Randomly oriented conducting ellipsoids in an insulating oxide

An insulating oxide film contains a small volume fraction f of flat semiconducting inclusions. They are equal ellipsoids with semi-axes a₁ > a₂ > a₃, turned at random with no preferred direction. Find the relaxation time and the dielectric step caused by charge collecting at their surfaces.

Premises and conventions

The host has the real relative permittivity ε₁ and no conductivity. The inclusions are uniform, isotropic and ohmic, with relative permittivity ε₂ and conductivity σ₂. All three quantities are independent of frequency. Fields vary as exp(iωt) and are quasi-static, and the complex permittivity of the film is ε* = ε′ − iε″. That of an inclusion is

ε₂* = ε₂ + σ₂/(iωε₀).

The film is dilute: each inclusion responds as if alone in the mean field E, and terms of order f² are dropped.

Let L be the depolarisation factor of the principal axis that lies along E. The field inside the ellipsoid is then uniform and equals ε₁E/[ε₁ + L(ε₂* − ε₁)]. Averaging the displacement over the volume gives, for aligned inclusions,

ε* = ε₁ + f α(L), α(L) = ε₁(ε₂* − ε₁)/[ε₁ + L(ε₂* − ε₁)].

Inserting ε₂* and separating the part that remains at high frequency gives

α(L) = ε₁(ε₂ − ε₁)/A + (ε₁²/(L A))/(1 + iωτ),
A = (1 − L)ε₁ + Lε₂, τ = ε₀A/(Lσ₂).

Aligned inclusions therefore show one Debye process with relaxation time τ and step Δε = fε₁²/(L A).

An attempt that is wrong

The following argument leads to a wrong answer.

(i) The three depolarisation factors of an ellipsoid obey L₁ + L₂ + L₃ = 1.

(ii) In a random sample no axis is preferred, so the mean depolarisation factor along the field is 1/3.

(iii) The film therefore responds as ε* = ε₁ + f α(1/3).

(iv) With L = 1/3, A = (2ε₁ + ε₂)/3, and the film has a single relaxation time:

τ_w = ε₀(2ε₁ + ε₂)/σ₂, Δε_w = 9fε₁²/(2ε₁ + ε₂). (wrong for this film)

The symptom

The answer contains no trace of the shape: needles, plates and spheres would all give the same spectrum. A static test shows that this cannot be right.

Take a model film with the following assumed parameters: ε₁ = 4, ε₂ = 12, σ₂ = 0.01 S/m, f = 0.001, and semi-axes of 100, 40 and 10 nm. With p_j = a_j/a₁, the standard integral for the depolarisation factors can be written as

L_j = p₂p₃ ∫₀¹ t² dt / {[1 − (1 − p_j²)t²] √[1 − (1 − p₂²)t²] √[1 − (1 − p₃²)t²]}.

It gives L₁ = 0.0490, L₂ = 0.181 and L₃ = 0.770.

Now arrange the inclusions so that one third of them have axis 1 along the field, one third axis 2 and one third axis 3. The mean factor along the field is again 1/3, so the reasoning of the attempt applies here too. As ω → 0, α(L) tends to ε₁/L, and the attempt predicts a static excess

ε′(0) − ε₁ = 3fε₁ = 0.0120.

But the aligned formula already fixes the contribution of the first third alone. It is fε₁/(3L₁) = 0.0272, which is more than the predicted total. The other two thirds add positive amounts, so the prediction contradicts the formula from which it was made.

The faulty line

Line (iii) is at fault. Line (ii) gives a correct mean of L, but the film averages the response α(L), and α is not linear in L. Replacing the mean of α by α at the mean of L merges three different processes into one.

The mended derivation

Let n₁, n₂ and n₃ be the direction cosines of E with respect to the principal axes of one inclusion. The field has the component n_jE along axis j, and this component produces a response proportional to α(L_j)n_jE. Projecting back on the direction of E brings a second factor n_j. The inclusion therefore contributes

n₁²α(L₁) + n₂²α(L₂) + n₃²α(L₃).

For random orientation the mean of each n_j² is 1/3, because the three means are equal and add up to 1. Hence

ε* = ε₁ + (f/3)[α(L₁) + α(L₂) + α(L₃)].

Each α(L_j) has its own Debye term, so that

ε* = ε_∞ + Σ_j Δε_j/(1 + iωτ_j),
ε_∞ = ε₁ + (f/3) Σ_j ε₁(ε₂ − ε₁)/A_j,
A_j = (1 − L_j)ε₁ + L_jε₂,
τ_j = ε₀A_j/(L_jσ₂),
Δε_j = fε₁²/(3L_jA_j).

The relaxation times can also be written as

τ_j = (ε₀/σ₂)(ε₁/L_j + ε₂ − ε₁).

Different depolarisation factors thus give different times, and the longest axis, with the smallest L_j, gives the longest time. An ellipsoid with three unequal axes has three relaxation times, a spheroid has two, and a sphere has one. For the sphere the three steps add up to 9fε₁²/(2ε₁ + ε₂), so the formulas of the attempt hold for spheres.

The static limit now reads

ε′(0) − ε₁ = (fε₁/3)(1/L₁ + 1/L₂ + 1/L₃).

Since the L_j add up to 1, the inequality between arithmetic and harmonic means makes this at least 3fε₁, with equality when all three factors are 1/3. For every other ellipsoid the attempt gives too small a static excess.

The size of the error

For the model film the three processes are:

Axis 1: τ₁ = 79.3 ns, Δε₁ = 0.0248
Axis 2: τ₂ = 26.7 ns, Δε₂ = 0.00543
Axis 3: τ₃ = 11.7 ns, Δε₃ = 6.81 × 10⁻⁴

The attempt gives instead one process with τ_w = 17.7 ns and Δε_w = 0.00720.

The steps of the mended result add up to 0.0309, which is 4.29 times Δε_w. This ratio does not depend on f or σ₂, because both steps are proportional to f and neither contains σ₂.

The loss of the film is

ε″(ω) = Σ_j Δε_j ωτ_j/(1 + ω²τ_j²).

Each term rises up to ω = 1/τ_j and falls beyond it, so the maximum of the sum lies between 1/τ₁ and 1/τ₃. Numerically it is found at a frequency ω/2π of 2.26 MHz, with ε″ = 0.0142. The attempt places it at 1/(2πτ_w) = 8.99 MHz, with ε″ = Δε_w/2 = 0.00360. Its peak frequency is too high by a factor of 3.98, and its peak loss is too low by a factor of 3.95.

The frequency ω/2π is varied in the figure, which shows the loss ε″ from the mended result and from the attempt, with ε₁ = 4, ε₂ = 12, σ₂ = 0.01 S/m, f = 0.001 and semi-axes of 100, 40 and 10 nm held fixed. The three processes of the mended result merge into a single maximum, which is higher than that of the attempt and lies at a lower frequency. Over the whole range shown, the attempt gives too small a loss.

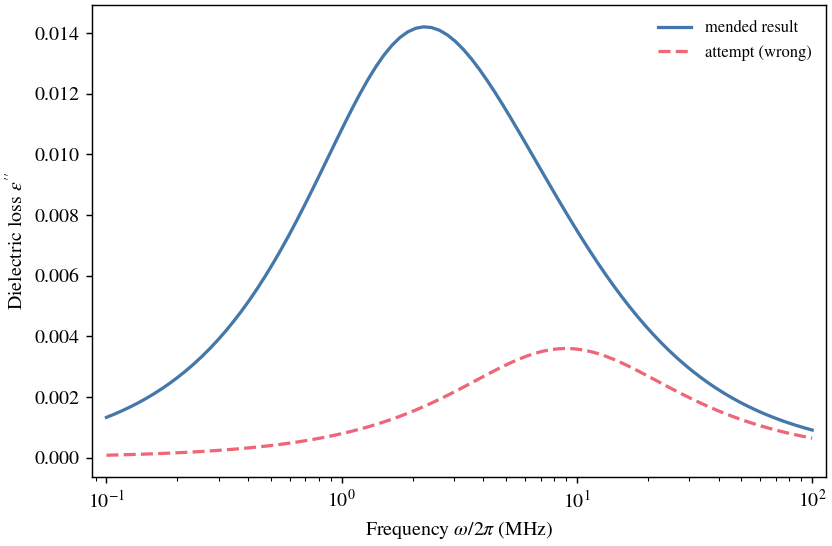

The error also spoils a conductivity inferred from the peak. Suppose the peak of the model film at 2.26 MHz is read with the formula of the attempt, σ₂ = 2πν ε₀(2ε₁ + ε₂), where ν is the peak frequency. The result is 0.00251 S/m instead of the assumed 0.01 S/m.